# Quasiparticle lifetime in doped graphene, and the tunnelling line between two layers

## What I want to show

My system is graphene doped with electrons, with bands $\pm\hbar v k$, Fermi energy $E_F=\hbar v k_F$ and $g=4$ spin and valley flavours. I measure the energy $\xi$ of a quasiparticle from $E_F$. I write $\omega$ for an energy transfer, so it already contains $\hbar$. The density of states at the Fermi level, all flavours included, is

$$N_0=\frac{g k_F}{2\pi\hbar v}=\frac{gE_F}{2\pi(\hbar v)^2}.$$

Two rates have to be kept apart.

- $1/\tau$ is the rate at which an occupied state empties.
- With the energy dependence of $\Sigma$ across the peak neglected, $\Gamma=-2\,\mathrm{Im}\,\Sigma$ is the full width at half maximum of the spectral function. It is $\hbar$ times the sum of the emptying rate and the rate at which the same state, if empty, is refilled.

In equilibrium, detailed balance makes the refilling rate $e^{-\xi/kT}/\tau$. With the Fermi function $f(\xi)=1/(e^{\xi/kT}+1)$ this gives

$$\Gamma=\frac{\hbar}{\tau}\left(1+e^{-\xi/kT}\right)=\frac{\hbar/\tau}{1-f(\xi)} .$$

At $T=0$ and $\xi>0$ the two agree. At $\xi=0$ and $T>0$ the width is twice $\hbar/\tau$.

The claim, in the random phase approximation (RPA) and to leading logarithm, is

$$\frac{\hbar}{\tau}=\frac{\xi^2}{\pi gE_F}\ln\frac{E_F}{|\xi|}\quad(T=0),\qquad
\frac{\hbar}{\tau}=\frac{\pi(kT)^2}{2gE_F}\ln\frac{E_F}{kT}\quad(\xi=0).$$

For $\xi<0$ at $T=0$, $\tau$ is the lifetime of a hole. Leading logarithm means that a constant added to the logarithm is left undetermined.

The bare interaction in a uniform medium of relative permittivity $\epsilon$ is

$$V(q)=\frac{e^2}{2\epsilon\epsilon_0q}=\frac{2\pi\alpha\hbar v}{q},\qquad \alpha=\frac{e^2}{4\pi\epsilon\epsilon_0\hbar v}.$$

## Route 1: counting collisions on the Fermi circle

**The screened interaction.** A static potential energy $W$ of long wavelength changes the electron density by $-N_0W$. Self-consistency requires $W=V-VN_0W$, so

$$W(q)=\frac{1}{N_0\,(1+q/q_s)},\qquad q_s=2\pi\alpha\hbar vN_0=\alpha g k_F .$$

For $q\ll q_s$ this is $1/N_0$, and $\alpha$ has dropped out.

**The golden rule.** My electron goes from $\mathbf k$ to $\mathbf k'$, with energies $\xi\to\xi'$. Its partner goes from $\mathbf p$ to $\mathbf p'=\mathbf p+\mathbf q$, with energies $\eta\to\eta'$ and $\mathbf q=\mathbf k-\mathbf k'$. The partner can have any of $g$ flavours, and I leave out exchange interference. Then

$$\frac{\hbar}{\tau}=2\pi g\int\!\frac{d^2k'}{(2\pi)^2}\int\!\frac{d^2p}{(2\pi)^2}\,W^2F_{kk'}F_{pp'}\,[1-f(\xi')]\,f(\eta)\,[1-f(\eta')]\;\delta(\xi+\eta-\xi'-\eta').$$

The factors $F=\cos^2(\text{angle}/2)$ are the squared overlaps of the two-component sublattice spinors.

**From momenta to energies.** For the first electron, $d^2k'=(k_F/\hbar v)\,d\xi'\,d\phi$, where $\phi$ is the angle between $\mathbf k$ and $\mathbf k'$. For the partner I hold $\mathbf q$ fixed and trade $(p_x,p_y)$ for $(\eta,\eta')$. With $\mathbf q$ along $x$, the Jacobian is

$$\left|\frac{\partial(\eta,\eta')}{\partial(p_x,p_y)}\right|=(\hbar v)^2\frac{q|p_y|}{pp'} .$$

On the Fermi circle $q=2k_F|\sin(\phi/2)|$ and $|p_y|=k_F\cos(\phi/2)$, so the Jacobian is $(\hbar v)^2|\sin\phi|$.

Each pair $(\eta,\eta')$ is reached from two points, mirror images in the line of $\mathbf q$. On the circle they are

- $\mathbf p=\mathbf k'$, $\mathbf p'=\mathbf k$: the two electrons swap momenta;
- $\mathbf p=-\mathbf k$, $\mathbf p'=-\mathbf k'$: a head-on collision.

In both, the partner turns through the angle $|\phi|$, so both overlaps equal $\cos^2(\phi/2)$. Therefore

$$\frac{\hbar}{\tau}=\frac{2\pi g}{(2\pi)^4}\,\frac{k_F}{\hbar v}\,\frac{2}{(\hbar v)^2}\;J\int_{-\pi}^{\pi}d\phi\;W^2\,\frac{\cos^4(\phi/2)}{|\sin\phi|},$$

where $J$ is the integral over the three energies.

**The angle.** The integrand equals $W^2\cos^3(\phi/2)/(2|\sin(\phi/2)|)$. It vanishes at $\phi=\pi$, so backscattering gives no logarithm. At small angles it is $1/(N_0^2|\phi|)$.

The linear band requires $\hbar vq\ge|\omega|$ with $\omega=\xi-\xi'$. The energies that matter are of order $\max(|\xi|,kT)$, so the $1/|\phi|$ law starts at $|\phi|\sim\max(|\xi|,kT)/E_F$. It ends at an angle fixed by $k_F$ and $q_s$, which does not depend on $\xi$ or $T$. Both signs of $\phi$ count, and the integral is $2L/N_0^2$ with

$$L=\ln\frac{E_F}{\max(|\xi|,kT)} .$$

Inserting $N_0$ gives

$$\frac{\hbar}{\tau}=\frac{gk_F}{2\pi^3(\hbar v)^3N_0^2}\,J\,L=\frac{2}{\pi gE_F}\,J\,L .$$

**The energies at $T=0$.** For $\xi>0$ I need $\xi'>0$, $\eta'>0$ and $\eta=\xi'+\eta'-\xi<0$. This is a triangle in the $(\xi',\eta')$ plane with both legs equal to $\xi$, so $J=\xi^2/2$ and

$$\frac{\hbar}{\tau}=\frac{\xi^2}{\pi gE_F}\ln\frac{E_F}{\xi}.$$

Exchanging electrons and holes near the Fermi level turns $\xi$ into $|\xi|$.

**The energies at $\xi=0$.** Now $\xi'=-\omega$ and $\eta'=\eta+\omega$. The partner's integral is

$$\int d\eta\,f(\eta)[1-f(\eta+\omega)]=\frac{\omega}{1-e^{-\omega/kT}} .$$

The first electron contributes $1-f(-\omega)=1/(e^{\omega/kT}+1)$. The product of the two denominators is $2\sinh(\omega/kT)$, so

$$J=\frac12\int_{-\infty}^{\infty}\frac{\omega\,d\omega}{\sinh(\omega/kT)}=\frac{(kT)^2}{2}\cdot4\sum_{n=0}^{\infty}\frac{1}{(2n+1)^2}=\frac{(\pi kT)^2}{4}.$$

The sum comes from expanding $1/\sinh$ in exponentials, and it equals $\pi^2/8$. Hence

$$\frac{\hbar}{\tau}=\frac{\pi(kT)^2}{2gE_F}\ln\frac{E_F}{kT}.$$

## Route 2: an electron in the fluctuating potential of the sea

Here I follow no partner. The electron sea is a medium with a potential that fluctuates and absorbs energy, and I read the width from its dissipative response.

**The response of the sea.** A potential energy $\varphi$ with wavevector $\mathbf q$ and energy $\omega$ disturbs the Fermi circle. The linearised collisionless kinetic equation gives the density response

$$\chi_0=N_0\left\langle\frac{Q\cos\theta}{\omega+i0-Q\cos\theta}\right\rangle_\theta=-N_0\left[1-\frac{\omega}{\sqrt{(\omega+i0)^2-Q^2}}\right],\qquad Q=\hbar vq .$$

I take $q\ll k_F$. Transitions between the bands are dropped, because their squared overlap vanishes as $q^2$. For $|\omega|<Q$,

$$\chi_0=-N_0(1+iy),\qquad y=\frac{\omega}{\sqrt{Q^2-\omega^2}} .$$

**The screened potential.** RPA sets $W=1/(V^{-1}-\chi_0)$, that is

$$W=\frac{1}{N_0\,(1+q/q_s+iy)} .$$

For $q\ll q_s$ the bare interaction disappears. Since $1+y^2=Q^2/(Q^2-\omega^2)$,

$$-\mathrm{Im}\,W=\frac{1}{N_0}\,\frac{y}{1+y^2}=\frac{\omega\sqrt{Q^2-\omega^2}}{N_0Q^2}.$$

**The width.** Let $n(\omega)=1/(e^{\omega/kT}-1)$. By the fluctuation-dissipation theorem, the sea takes up energy $\omega$ with weight $2(1+n)(-\mathrm{Im}\,W)$ and gives it up with weight $2n(-\mathrm{Im}\,W)$. Emptying my state requires an empty final state at $\xi-\omega$, and refilling requires an occupied one. The statistical factors add to

$$(1+n)[1-f(\xi-\omega)]+n\,f(\xi-\omega)=1+n(\omega)-f(\xi-\omega).$$

For $q\ll k_F$ the spinor overlap is 1 and the electron loses $\omega=Q\cos\theta$, where $\theta$ is the angle between $\mathbf q$ and its velocity. Averaging over directions gives

$$\int_0^{2\pi}\frac{d\theta}{2\pi}\,\delta(\omega-Q\cos\theta)=\frac{1}{\pi\sqrt{Q^2-\omega^2}} .$$

This density diverges at $Q=|\omega|$, where the momentum transfer is collinear with the velocity. The square root in $-\mathrm{Im}\,W$ cancels the divergence:

$$\Gamma=\int d\omega\,[1+n(\omega)-f(\xi-\omega)]\int_{|\omega|/\hbar v}^{q_c}\frac{q\,dq}{2\pi}\;\frac{2\,\omega}{\pi N_0Q^2}.$$

The upper limit $q_c$ is a fixed fraction of the smaller of $k_F$ and $q_s$. The lower limit is set by the motion itself. The $q$ integral gives

$$\Gamma=\frac{1}{\pi^2N_0(\hbar v)^2}\int d\omega\;\omega\,[1+n(\omega)-f(\xi-\omega)]\,\ln\frac{\hbar vq_c}{|\omega|}.$$

The statistical weight confines $\omega$ to the scale $\max(|\xi|,kT)$, and $\ln|\omega|$ is integrable at zero, which suffices even where $n\approx kT/\omega$. Replacing the logarithm by $L$ therefore changes $L$ by a bounded amount. What remains is

$$K(\xi)=\int_{-\infty}^{\infty}d\omega\;\omega\,[1+n(\omega)-f(\xi-\omega)] .$$

Its derivative is $\int d\omega\,\omega\,[-f'(\xi-\omega)]=\xi$, because $-f'$ is even and has unit area. At $\xi=0$ the bracket equals $1/\sinh(\omega/kT)$, so $K(0)=(\pi kT)^2/2$. Thus $K=[\xi^2+(\pi kT)^2]/2$. With $N_0(\hbar v)^2=gE_F/2\pi$,

$$\boxed{\;\Gamma(\xi,T)=\frac{\xi^2+(\pi kT)^2}{\pi gE_F}\,\ln\frac{E_F}{\max(|\xi|,kT)}\;}$$

At $T=0$ this is $\hbar/\tau$. At $\xi=0$, $\hbar/\tau=\Gamma/2$, and both results of Route 1 return. The coupling $\alpha$ enters through $q_c$ alone, hence through the undetermined constant and not through the prefactor.

## The tunnelling line between two layers

I now take two identical, equally doped, aligned graphene layers a distance $d$ apart, with hBN modelled as a uniform isotropic dielectric. Each layer also screens the other, and this changes the prefactor.

The interaction is $V$ within a layer and $Ve^{-qd}$ between layers. Potentials that are equal or opposite in the two layers decouple, with $V_\pm=V(1\pm e^{-qd})$. The interaction within one layer is then

$$W_{11}=\frac{W_++W_-}{2},\qquad W_\pm=\frac{1}{V_\pm^{-1}-\chi_0}.$$

As $q\to0$, $V_+$ diverges and the equal mode is fully screened. The opposite mode keeps a finite interaction $U=e^2d/(2\epsilon\epsilon_0)$. In the logarithmic range $y\ll1$,

$$-\mathrm{Im}\,W_{11}=\frac{\kappa\,y}{N_0},\qquad \kappa=\frac{1+s^2}{2},\qquad s=\frac{N_0U}{1+N_0U}.$$

Route 2 then gives each layer the width $\kappa\,\Gamma(\xi,T)$. The isolated-layer prefactor returns for $N_0U\gg1$. For finite $N_0U$ the prefactor depends on $d$ and $\epsilon$.

Tunnelling that conserves momentum probes the overlap $\int dE\,A_1(\mathbf k,E)\,A_2(\mathbf k,E+\Delta)$ of the two spectral functions, where $\Delta$ is the offset between the bands. I take each as a Lorentzian of constant width and leave out correlations between the layers in the tunnelling vertex. The overlap is then a Lorentzian in $\Delta$, and its full width is the sum of the two widths. For a momentum on both Fermi circles this tunnelling linewidth is

$$\delta=2\kappa\,\frac{\pi(kT)^2}{gE_F}\ln\frac{E_F}{kT},$$

which is four times $\hbar/\tau$ in one layer of the pair.

For numbers I assume $E_F=$ 0.2 eV, $v=$ 10⁶ m/s, $d=$ 1.3 nm and $\epsilon=$ 3.5. Then $\alpha=$ 0.625, $N_0U=$ 0.988 and $\kappa=$ 0.623. Both $q_s$ and $1/d$ exceed $k_F$, so I keep $E_F$ in the logarithm. Setting the undetermined constant to zero, I get these leading-logarithm estimates for the model:

| Case | Width in one layer (meV) | $\tau$ (ps) |
|---|---|---|
| $\xi=0$, $T=$ 100 K | 0.572 | 2.30 |
| $\xi=$ 20 meV, $T=0$ | 0.228 | 2.88 |

At 100 K the tunnelling linewidth is $\delta=$ 1.14 meV.

The tunnelling linewidth $\delta$ at $\xi=0$ is plotted against temperature for three Fermi energies, with $v=$ 10⁶ m/s, $d=$ 1.3 nm and $\epsilon=$ 3.5 held fixed and the undetermined constant again set to zero. The line broadens steadily with temperature. Heavier doping narrows it at every temperature shown, even though $\kappa$ grows with $E_F$.

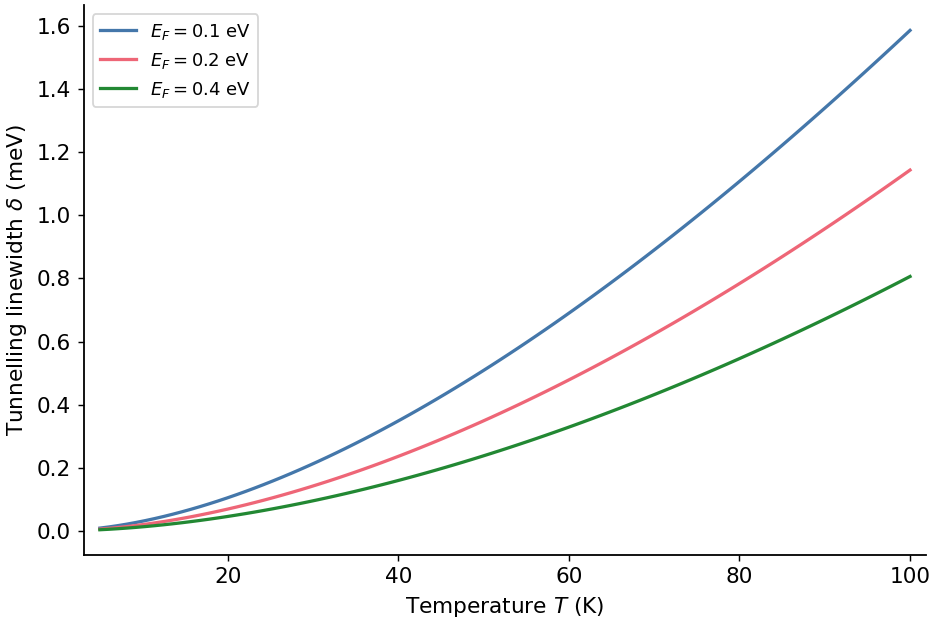

## What each route assumes

**Both routes** take

- a clean layer with a linear, isotropic band and well-defined quasiparticles;
- electron-electron collisions as the decay channel;
- RPA, hence no exchange interference between the two electrons and no vertex corrections;
- $\max(|\xi|,kT)$ far below both $E_F$ and $\hbar vq_s$, with a logarithm large enough to outweigh the undetermined constant.

**Route 1** also assumes

- the golden rule for pairs of electrons, with all four momenta near the Fermi circle;
- a static screened interaction, which requires $|\omega|\ll\hbar vq$;
- that the edge $\hbar vq\approx|\omega|$, where the static form cannot be used, adds no further logarithm.

It keeps the spinor overlaps at every angle, and so it shows that backscattering adds no logarithm.

**Route 2** also assumes

- linear response of the sea and the fluctuation-dissipation theorem, so the sea is in equilibrium;
- $q\ll k_F$, with unit overlap and no transitions between the bands;
- that momentum transfers of order $k_F$ add no logarithm.

It keeps the dynamics of screening down to $\hbar vq=|\omega|$, and so it proves the last assumption of Route 1. Route 1 in turn proves the last assumption of Route 2.